\section{Resonance of an easy-axis antiferromagnet}

\subsection{Model, conventions and result}

A MnPS$_3$ crystal is modelled as two equal magnetic sublattices with a common easy axis $z$. The unit vectors $\mathbf m_1$ and $\mathbf m_2$ give the directions of the sublattice magnetizations, each of magnitude $M_s$. A static field $B\ge 0$ points along $+z$. The energy density divided by $M_s$ is
\begin{equation}
u = B_E\,\mathbf m_1\cdot\mathbf m_2-\frac{B_A}{2}\left(m_{1z}^2+m_{2z}^2\right)-B\left(m_{1z}+m_{2z}\right).
\label{eq:afmr-energy}
\end{equation}
This expression fixes the conventions for the exchange field $B_E$ and the anisotropy field $B_A$. Weak anisotropy means $0<B_A<B_E$. The gyromagnetic ratio is $\gamma=g\mu_B/\hbar>0$, with the magnetic moment antiparallel to the spin, and $\omega$ denotes a positive angular frequency.

Define
\begin{equation}
B_0=\sqrt{B_A\left(2B_E+B_A\right)} .
\label{eq:afmr-b0}
\end{equation}
In the collinear state $\mathbf m_1=+\hat{\mathbf z}$, $\mathbf m_2=-\hat{\mathbf z}$, below the spin-flop field, the two undamped uniform modes have the frequencies
\begin{equation}
\boxed{\;\omega_\pm=\gamma\left(B_0\pm B\right)\;}
\label{eq:afmr-result}
\end{equation}

The spin-flop field follows from comparing energies. Consider the canted states $\mathbf m_{1,2}=(\pm\sin\theta,0,\cos\theta)$, for which
\begin{equation}
u(\theta)=-B_E+(2B_E-B_A)\cos^2\theta-2B\cos\theta .
\end{equation}
The minimum lies at $\cos\theta=B/(2B_E-B_A)$, provided this ratio does not exceed 1, and has the value $-B_E-B^2/(2B_E-B_A)$. The collinear state has $u=-B_E-B_A$. The two energies are equal at
\begin{equation}
B_{\mathrm{sf}}=\sqrt{B_A\left(2B_E-B_A\right)} .
\label{eq:afmr-sf}
\end{equation}
At this field $\cos^2\theta=B_A/(2B_E-B_A)<1$, so the canted state exists there. Since $B_0^2-B_{\mathrm{sf}}^2=2B_A^2>0$, both frequencies in Eq.~\eqref{eq:afmr-result} are positive for $0\le B\le B_{\mathrm{sf}}$.

\subsection{First derivation: torque on two classical sublattices}

Each sublattice precesses without damping about its effective field:
\begin{equation}
\frac{d\mathbf m_i}{dt}=-\gamma\,\mathbf m_i\times\mathbf B_i,
\qquad
\mathbf B_i=-\frac{\partial u}{\partial\mathbf m_i}.
\label{eq:afmr-ll}
\end{equation}
Differentiating Eq.~\eqref{eq:afmr-energy} gives
\begin{equation}
\begin{aligned}
\mathbf B_1&=-B_E\mathbf m_2+(B_A m_{1z}+B)\hat{\mathbf z},\\
\mathbf B_2&=-B_E\mathbf m_1+(B_A m_{2z}+B)\hat{\mathbf z}.
\end{aligned}
\end{equation}
For small deviations write $\mathbf m_1=(x_1,y_1,1)$ and $\mathbf m_2=(x_2,y_2,-1)$. The changes of the $z$ components are of second order, because the vectors have unit length. With $K_B=B_E+B_A$, the longitudinal effective fields are $K_B+B$ on sublattice 1 and $-K_B+B$ on sublattice 2.

The transverse components of the torque equation for sublattice 1 are
\begin{equation}
\begin{aligned}
\dot x_1&=-\gamma\left[(K_B+B)y_1+B_Ey_2\right],\\
\dot y_1&=\phantom{-}\gamma\left[(K_B+B)x_1+B_Ex_2\right].
\end{aligned}
\end{equation}
For sublattice 2 they are
\begin{equation}
\begin{aligned}
\dot x_2&=-\gamma\left[(B-K_B)y_2-B_Ey_1\right],\\
\dot y_2&=\phantom{-}\gamma\left[(B-K_B)x_2-B_Ex_1\right].
\end{aligned}
\end{equation}
The combinations $w_i=x_i+iy_i$ reduce these four real equations to two complex ones:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}w_1\\w_2\end{pmatrix}
=i\gamma
\begin{pmatrix}K_B+B&B_E\\-B_E&B-K_B\end{pmatrix}
\begin{pmatrix}w_1\\w_2\end{pmatrix}.
\label{eq:afmr-matrix}
\end{equation}

Insert $w_i\propto e^{i\Omega t}$, where the sign of $\Omega$ gives the sense of rotation. A nonzero solution requires
\begin{equation}
\left(K_B+B-\frac{\Omega}{\gamma}\right)
\left(B-K_B-\frac{\Omega}{\gamma}\right)+B_E^2=0,
\end{equation}
which is the same as
\begin{equation}
\left(\frac{\Omega}{\gamma}-B\right)^2
=K_B^2-B_E^2=B_A(2B_E+B_A)=B_0^2 .
\end{equation}
Therefore $\Omega=\gamma(B+B_0)$ or $\Omega=\gamma(B-B_0)$. Below spin flop the first value is positive and the second is negative. Their magnitudes are $\omega_+$ and $\omega_-$, which proves Eq.~\eqref{eq:afmr-result}. Seen with $+z$ pointing toward the observer, the upper mode rotates counterclockwise and the lower mode clockwise.

The first row of Eq.~\eqref{eq:afmr-matrix} also gives the amplitudes:
\begin{equation}
\left(\frac{w_2}{w_1}\right)_{\pm}
=-\frac{K_B\mp B_0}{B_E}.
\end{equation}
The product of the two ratios is 1, since $K_B^2-B_0^2=B_E^2$. In the upper mode sublattice 1 has the larger transverse amplitude, and in the lower mode sublattice 2 has it. The field splits the modes because the sublattice with the larger amplitude loses more of its longitudinal moment. In the upper mode this loss leaves a net moment against $B$, and in the lower mode a net moment along $B$.

\subsection{Second derivation: quanta of a spin lattice}

Now start from quantum spins, without the torque equation. Each sublattice has $N$ sites with dimensionless spin $S\ge1$. Every site has $q$ neighbours, all on the other sublattice, and the lattice has periodic boundaries. The Hamiltonian is
\begin{equation}
\mathcal H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j
-D\sum_l(S_l^z)^2+g\mu_BB\sum_lS_l^z,
\qquad J,D>0 .
\label{eq:afmr-spinham}
\end{equation}
Each bond is counted once, with $i$ on sublattice 1 and $j$ on sublattice 2. The index $l$ runs over all sites. The positive Zeeman sign follows from the moment being antiparallel to the spin. A moment along $+z$ on sublattice 1 therefore means $S_i^z=-S$ in the reference state.

Holstein--Primakoff bosons $a_i$ and $b_j$ count the deviations from this state:
\begin{equation}
\begin{aligned}
S_i^z&=-S+a_i^\dagger a_i, & S_i^+&=a_i^\dagger\sqrt{2S-a_i^\dagger a_i},\\
S_j^z&=S-b_j^\dagger b_j, & S_j^+&=\sqrt{2S-b_j^\dagger b_j}\;b_j .
\end{aligned}
\end{equation}
Put all products in normal order and keep terms up to second order in the bosons. The linear parts of the transverse operators are then $S_i^+\to\sqrt{2S}\,a_i^\dagger$ and $S_j^+\to\sqrt{2S}\,b_j$. One exchange bond becomes
\begin{equation}
\mathbf S_i\cdot\mathbf S_j\to-S^2+S\left(a_i^\dagger a_i+b_j^\dagger b_j+a_ib_j+a_i^\dagger b_j^\dagger\right).
\end{equation}
For the anisotropy, with $n=a_i^\dagger a_i$,
\begin{equation}
(-S+n)^2=S^2-(2S-1)n+n(n-1).
\end{equation}
The last term equals $a_i^\dagger a_i^\dagger a_ia_i$, which is of fourth order and is dropped. The same holds on sublattice 2. One local quantum thus costs the anisotropy energy $(2S-1)D$.

Next use the Fourier expansions
\begin{equation}
a_i=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k},
\qquad
b_j=\frac1{\sqrt N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r_j}b_{\mathbf k}.
\end{equation}
Translational symmetry separates the wave vectors. At $\mathbf k=0$ the sum over neighbours gives the factor $q$. Writing $a$ and $b$ for the uniform operators and omitting constants,
\begin{equation}
\mathcal H_0=(K+\eta)a^\dagger a+(K-\eta)b^\dagger b+E(ab+a^\dagger b^\dagger),
\label{eq:afmr-boson}
\end{equation}
where
\begin{equation}
\begin{gathered}
E=JqS=g\mu_BB_E,\qquad A=(2S-1)D=g\mu_BB_A,\\
\eta=g\mu_BB,\qquad K=E+A .
\end{gathered}
\label{eq:afmr-map}
\end{equation}
These relations express the two fields through the lattice parameters.

The pair terms are removed by the Bogoliubov transformation
\begin{equation}
\begin{aligned}
a&=\alpha\cosh\vartheta-\beta^\dagger\sinh\vartheta,\\
b&=\beta\cosh\vartheta-\alpha^\dagger\sinh\vartheta .
\end{aligned}
\end{equation}
It preserves the boson commutators: $[a,a^\dagger]=\cosh^2\vartheta-\sinh^2\vartheta=1$, and the two contributions to $[a,b]$ cancel. Substitution gives the coefficient of $\alpha\beta+\alpha^\dagger\beta^\dagger$ as
\begin{equation}
E\cosh2\vartheta-K\sinh2\vartheta .
\end{equation}
It vanishes for $\tanh2\vartheta=E/K$, which has a real solution because $A>0$ makes $E<K$. At $B=0$ the coefficient of both $\alpha^\dagger\alpha$ and $\beta^\dagger\beta$ is then
\begin{equation}
\varepsilon_0=K\cosh2\vartheta-E\sinh2\vartheta
=\sqrt{K^2-E^2}=\sqrt{A(2E+A)} .
\end{equation}
The Zeeman part keeps its form, since
\begin{equation}
a^\dagger a-b^\dagger b=\alpha^\dagger\alpha-\beta^\dagger\beta .
\end{equation}
The diagonal Hamiltonian is therefore
\begin{equation}
\mathcal H_0=(\varepsilon_0+\eta)\alpha^\dagger\alpha
+(\varepsilon_0-\eta)\beta^\dagger\beta+(\varepsilon_0-K).
\end{equation}
With Eq.~\eqref{eq:afmr-map}, $\varepsilon_0=g\mu_BB_0$. Dividing the two quantum energies by $\hbar$ gives $\omega_\pm=\gamma(B_0\pm B)$, again Eq.~\eqref{eq:afmr-result}.

A uniform transverse field couples to both quanta. To linear order the total raising operator is
\begin{equation}
\sum_lS_l^+\to\sqrt{2SN}\,(a^\dagger+b)
=\sqrt{2SN}\,e^{-\vartheta}(\alpha^\dagger+\beta).
\end{equation}
Its two parts evolve as $e^{i\omega_+t}$ and $e^{-i\omega_-t}$. This reproduces the opposite senses of rotation found from the torques.

\subsection{A numerical model}

Take assumed fields $B_E=$ 100 T and $B_A=$ 0.1 T and an assumed factor $g=$ 2. The applied field is $B=$ 2 T. The results belong to this model and are not measured properties of MnPS$_3$.

Equation~\eqref{eq:afmr-b0} gives $B_0=$ 4.4733 T, and Eq.~\eqref{eq:afmr-sf} gives $B_{\mathrm{sf}}=$ 4.4710 T, so the applied field lies below spin flop. The ordinary frequencies $f=\omega/2\pi$ are
\begin{center}
\begin{tabular}{lc}
\hline
Mode & $f$ (GHz)\\
\hline
Both modes at $B=0$ & 125\\
Upper mode at $B$ & 181\\
Lower mode at $B$ & 69.2\\
\hline
\end{tabular}
\end{center}

The upper mode rises with the field at the same rate at which the lower mode falls, as the plot of both frequencies against $B$ shows for fixed $B_E=$ 100 T, $B_A=$ 0.1 T and $g=$ 2. The field runs from zero to just below spin flop, and the two branches stay symmetric about their common zero-field frequency, marked by the horizontal line.

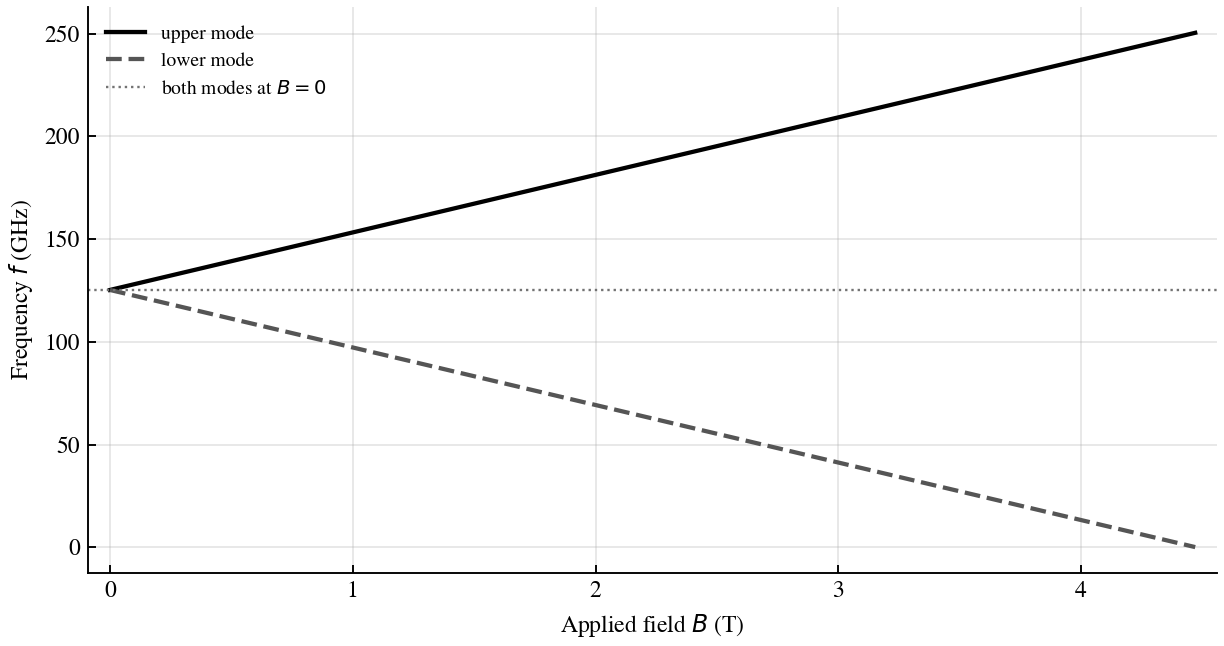

The ratio $B_0/B_A=\sqrt{1+2B_E/B_A}$ equals 44.7. By this factor exchange raises the zero-field frequency above $\gamma B_A$. At the spin-flop field the lower mode still has the frequency $\gamma(B_0-B_{\mathrm{sf}})/2\pi=$ 62.6 MHz. It reaches zero at $B=B_0$, where the collinear state loses its local stability. To second order in the deviations, the energy of that state changes by
\begin{equation}
\delta u=\frac{K_B+B}{2}|w_1|^2+\frac{K_B-B}{2}|w_2|^2
+B_E\,\mathrm{Re}(w_1w_2^*),
\end{equation}
which is positive for every nonzero deviation if $K_B^2-B^2>B_E^2$, that is, if $B<B_0$.

\subsection{What each route assumes}

Both routes assume equal sublattices, one value of $g$, uniaxial anisotropy, a field along the easy axis, uniform motion and no damping. Both expand about the collinear state and keep the leading order in the deviations.

The torque route further assumes classical sublattice vectors of fixed length with the energy of Eq.~\eqref{eq:afmr-energy}. It needs neither a lattice nor a value of $S$. The fields $B_E$ and $B_A$ enter as parameters of the energy.

The quantum route assumes the lattice Hamiltonian of Eq.~\eqref{eq:afmr-spinham}, with exchange between neighbours and anisotropy on single sites. It drops the interactions between quanta that remain after normal ordering. In return it links the fields to $J$, $D$, $q$ and $S$.

The two routes agree when written in $B_E$ and $B_A$, but they assign different anisotropy fields to the same $D$. Replacing the spins in Eq.~\eqref{eq:afmr-spinham} by classical vectors of length $S$ gives the anisotropy energy $-DS^2m_z^2$ per site. Comparison with $-g\mu_BS\,B_Am_z^2/2$ yields
\begin{equation}
B_A^{\mathrm{cl}}=\frac{2SD}{g\mu_B},
\qquad
\frac{B_A}{B_A^{\mathrm{cl}}}=1-\frac1{2S}.
\end{equation}
For an assumed spin $S=$ 2.5 this ratio is 0.800. With $D$ and $B_E$ held fixed, the classical assignment then raises the zero-field frequency of the numerical model by the factor 1.12. The factor tends to 1 as $S\to\infty$ at fixed $B_E$ and $B_A$, where the two assignments coincide.